# Period-3 dressing chain and Painlevé IV potentials

## Conventions and the chain

Measure position in a length $\ell$ and energy in $\varepsilon_0=\hbar^2/(2m^*\ell^2)$, where $m^*$ is a constant effective mass. The Hamiltonian is then $\varepsilon_0 L$ with $L=-D^2+u(x)$, $D=d/dx$. A prime denotes $d/dx$.

Take real smooth functions $f_j$ and real constants $\lambda_j$, and define

$$A_j=D-f_j,\qquad A_j^\dagger=-D-f_j .$$

Multiplying out gives

$$A_j^\dagger A_j=-D^2+f_j^2+f_j',\qquad A_jA_j^\dagger=-D^2+f_j^2-f_j'.$$

A Darboux transformation exchanges the two factors:

$$L_j=A_j^\dagger A_j+\lambda_j,\qquad L_{j+1}=A_jA_j^\dagger+\lambda_j .$$

The operator $L_{j+1}$ must also equal $A_{j+1}^\dagger A_{j+1}+\lambda_{j+1}$. Equating the two potentials gives the dressing chain

$$(f_j+f_{j+1})'=f_j^2-f_{j+1}^2+\alpha_j,\qquad \alpha_j=\lambda_j-\lambda_{j+1}.$$

Now close it with period 3: $f_{j+3}=f_j$ and $\alpha_{j+3}=\alpha_j$. With $\alpha=\alpha_1+\alpha_2+\alpha_3$, this means $\lambda_{j+3}=\lambda_j-\alpha$ and $L_4=L_1-\alpha$.

Adding the three equations cancels the squares and leaves $2(f_1+f_2+f_3)'=\alpha$. For $\alpha\neq0$ a shift of the origin removes the integration constant:

$$f_1+f_2+f_3=\tfrac12\alpha x .$$

For $\alpha=0$ the sum is a constant, called $\sigma$ below.

## The symmetric Painlevé IV system

Let $g_1=f_1+f_2$, $g_2=f_2+f_3$, $g_3=f_3+f_1$. Then $f_1-f_2=g_3-g_2$, and factoring $f_1^2-f_2^2$ gives the first of

$$\begin{aligned}
g_1'&=g_1(g_3-g_2)+\alpha_1,\\
g_2'&=g_2(g_1-g_3)+\alpha_2,\\
g_3'&=g_3(g_2-g_1)+\alpha_3 .
\end{aligned}$$

The others follow by cyclic relabelling. For $\alpha\ne0$, $g_1+g_2+g_3=\alpha x$.

To obtain one equation for $g=g_1$, set $s=g_2+g_3=\alpha x-g$ and $d=g_3-g_2$. Where $g\neq0$, the first equation gives $d=(g'-\alpha_1)/g$. Subtracting the second from the third, and using $2g_2g_3=(s^2-d^2)/2$, gives

$$d'=\tfrac12(s^2-d^2)-gs+\alpha_3-\alpha_2 .$$

Since $g'=gd+\alpha_1$, we have $g''=g'd+gd'$. Inserting $d$, $d'$ and $s$ yields

$$g''=\frac{g'^2}{2g}+\frac32g^3-2\alpha xg^2+\left(\frac{\alpha^2x^2}{2}+\alpha_3-\alpha_2\right)g-\frac{\alpha_1^2}{2g}.$$

For $\alpha>0$, put $z=\sqrt{\alpha/2}\,x$ and $w=-\sqrt{2/\alpha}\,g$. The result is the standard Painlevé IV equation

$$\frac{d^2w}{dz^2}=\frac{1}{2w}\left(\frac{dw}{dz}\right)^2+\frac32w^3+4zw^2+2(z^2-a_{\rm IV})w+\frac{b_{\rm IV}}{w},$$

$$a_{\rm IV}=\frac{\alpha_2-\alpha_3}{\alpha},\qquad b_{\rm IV}=-\frac{2\alpha_1^2}{\alpha^2}.$$

The potential follows from $f_1=\alpha x/2-g_2$:

$$u_1=f_1^2+f_1'+\lambda_1=\left(\frac{\alpha x}{2}-g_2\right)^2+\frac{\alpha}{2}-g_2'+\lambda_1 .$$

Here $g_2$ obeys the same second-order equation with the indices advanced cyclically.

## The third-order ladder

The factorizations give $A_jL_j=L_{j+1}A_j$. Define $B=A_3A_2A_1$. Moving $L_1$ through the three factors gives

$$BL_1=L_4B=(L_1-\alpha)B,\qquad [L_1,B]=\alpha B .$$

Thus $B$, of third order, raises the energy by $\alpha$ unless it annihilates the state. Its adjoint $B^\dagger$ lowers it by $\alpha$, with the same exception.

Next evaluate $BB^\dagger$ from the inside out. The inner pair is $A_1A_1^\dagger=L_2-\lambda_1$. Moving it through $A_2$ gives

$$A_2(L_2-\lambda_1)A_2^\dagger=(L_3-\lambda_1)(L_3-\lambda_2).$$

The same step with $A_3$, followed by $L_4=L_1-\alpha$, gives

$$BB^\dagger=\prod_{i=1}^{3}(L_1-\alpha-\lambda_i).$$

Let $\alpha>0$. Assume that $L_1$ has a discrete spectrum, that the ladder operators keep its eigenfunctions square-integrable, and that boundary terms in the integrations by parts vanish. Since $L_1-\lambda_1=A_1^\dagger A_1$, no eigenvalue lies below $\lambda_1$. Repeated lowering must therefore end at a nonzero state $\phi$ with $B^\dagger\phi=0$. If its energy is $E_\phi$, then

$$0=\|B^\dagger\phi\|^2=\|\phi\|^2\prod_{i=1}^{3}(E_\phi-\alpha-\lambda_i).$$

So $E_\phi=\lambda_i+\alpha$ for some $i$, and every eigenvalue has the form

$$E=\lambda_i+\alpha+n\alpha,\qquad i\in\{1,2,3\},\quad n=0,1,2,\ldots$$

There are at most three arithmetic ladders. This argument locates the levels; it does not assert that every place is occupied.

## The case $\alpha=0$

Write $L=L_1$, $u=u_1$, and assume $u$ is periodic and nonconstant. Now $B$ commutes with $L$. Its leading terms are $D^3-\sigma D^2$, so $B-\sigma L=D^3+pD+q$ also commutes with $L$. In the commutator with $L$, the coefficients of $D^2$ and $D$ give

$$3u'+2p'=0,\qquad 3u''+p''+2q'=0 .$$

Hence $p=k-\frac32u$ and $q=q_0-\frac34u'$ with constants $k,q_0$. The remaining coefficient gives

$$\tfrac14u'''-\tfrac32uu'+ku'=0 .$$

Integrate once, multiply by $2u'$ and integrate again. The result is $u'^2=2(u-r_1)(u-r_2)(u-r_3)$. A nonconstant smooth periodic solution oscillates between two simple roots, with $r_1<r_2<r_3$ and $r_1\le u\le r_2$. After a shift of $x$,

$$u=r_1+2m\kappa^2\,\mathrm{sn}^2(\kappa x|m),\quad \kappa^2=\frac{r_3-r_1}{2},\quad m=\frac{r_2-r_1}{r_3-r_1}.$$

This is the Lamé potential, with $m$ the elliptic parameter.

**At most one finite gap.** Let $M=B-\sigma L-q_0$. It is real, commutes with $L$, and has formal adjoint $-M$. Therefore $B^\dagger=-M+\sigma L+q_0$, and the product formula at $\alpha=0$ becomes

$$-M^2=R(L),\qquad R(E)=\prod_{i=1}^{3}(E-\lambda_i)-(\sigma E+q_0)^2 .$$

$M$ also commutes with translation by one period of $u$. Where the two Bloch factors differ, each Bloch function is thus an eigenfunction of $M$, with eigenvalue $\mu$ and $R(E)=-\mu^2$.

- In a band, integration over one period has cancelling boundary terms, so $\mu$ is imaginary and $R\ge0$.
- In a gap, the Bloch functions can be chosen real, so $\mu$ is real and $R\le0$.

A cubic has at most three sign changes. One separates the region below the spectrum from the first band, which leaves room for at most one finite gap.

**The gap is open.** Substitution shows that $\mathrm{cn}(\kappa x|m)$ and $\mathrm{sn}(\kappa x|m)$ are solutions with energies $r_1+\kappa^2$ and $r_1+(1+m)\kappa^2$. Both change sign after one period of $u$ and have one zero per period. By the oscillation theorem for periodic potentials they are the edges of the first gap. Its width is $m\kappa^2=(r_2-r_1)/2>0$, so there is exactly one finite gap.

The cubic $R(E)$ dips below zero between the $\mathrm{cn}$ and $\mathrm{sn}$ edges, which marks the finite gap, and is positive in the bands on either side. It is plotted in units of $\kappa^6$ against $(E-r_1)/\kappa^2$, with $m=$ 0.5 held fixed. Its lowest zero, at $E=r_1+m\kappa^2$, is the bottom of the first band.

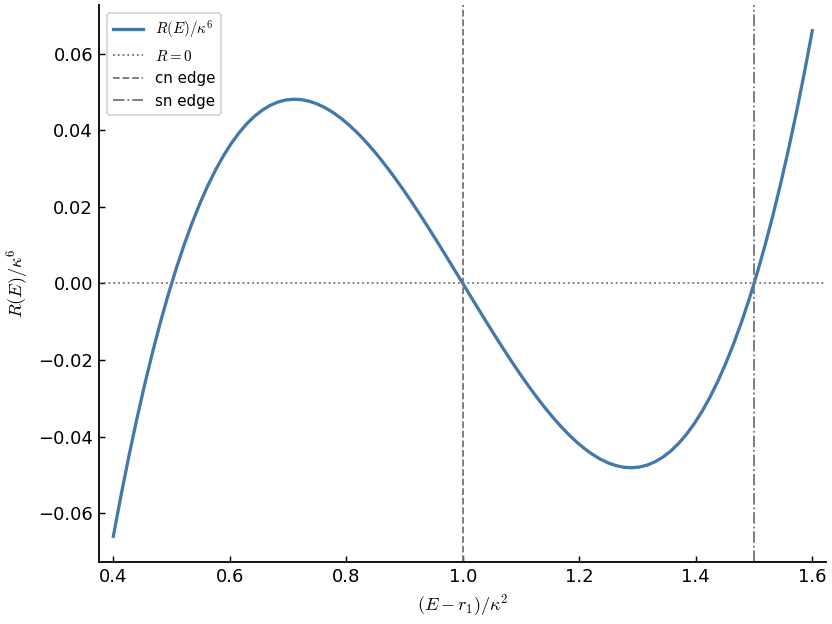

## Numerical illustration: the period-1 check

Close the chain after one step: $f_{j+1}=f_j=f$ and $\alpha=\alpha_1$. The squares cancel and $2f'=\alpha$, so with a suitable origin

$$f=\tfrac12\alpha x .$$

Choosing $\lambda_1=-\alpha/2$ gives $u=\alpha^2x^2/4$, the harmonic oscillator. For $\alpha>0$ the operator $A^\dagger=-D-\alpha x/2$ annihilates $e^{-\alpha x^2/4}$, whose energy is $\lambda_1+\alpha=\alpha/2$. The operator $A=D-\alpha x/2$ raises the energy by $\alpha$, and $\|A\psi\|^2=(E-\lambda_1)\|\psi\|^2>0$ on every level. The lowering argument with one factor in place of three then gives

$$E_n=\alpha\left(n+\tfrac12\right),\qquad n=0,1,2,\ldots$$

Consider a model semiconductor well with an assumed effective mass of 0.07 electron masses. Its parabolic band edge rises by an assumed $V_b=$ 100 meV at an assumed distance $b=$ 50 nm from the centre, and the parabola continues beyond $b$. Choose $\ell=$ 10 nm as the unit of length. Then $\varepsilon_0=$ 5.44 meV. Matching $\varepsilon_0\alpha^2(b/\ell)^2/4=V_b$ gives

$$\alpha=\frac{2\ell}{b}\sqrt{\frac{V_b}{\varepsilon_0}} .$$

Its value is 1.71, and the level spacing is $\varepsilon_0\alpha=$ 9.33 meV.

The same well is also a period-3 chain with $f_1=f_2=f_3=f$. Its closing sum is three times the one-step $\alpha$, so its levels split into three ladders, I, II and III, each with step 28.0 meV. The table compares the formula with a numerical diagonalization of $L$ on a uniform grid.

| $n$ | Period-3 ladder | $\varepsilon_0\alpha(n+\frac12)$ (meV) | Diagonalization (meV) |
|---|---|---|---|
| 0 | I | 4.67 | 4.67 |
| 1 | II | 14.0 | 14.0 |
| 2 | III | 23.3 | 23.3 |
| 3 | I | 32.7 | 32.7 |
| 4 | II | 42.0 | 42.0 |
| 5 | III | 51.3 | 51.3 |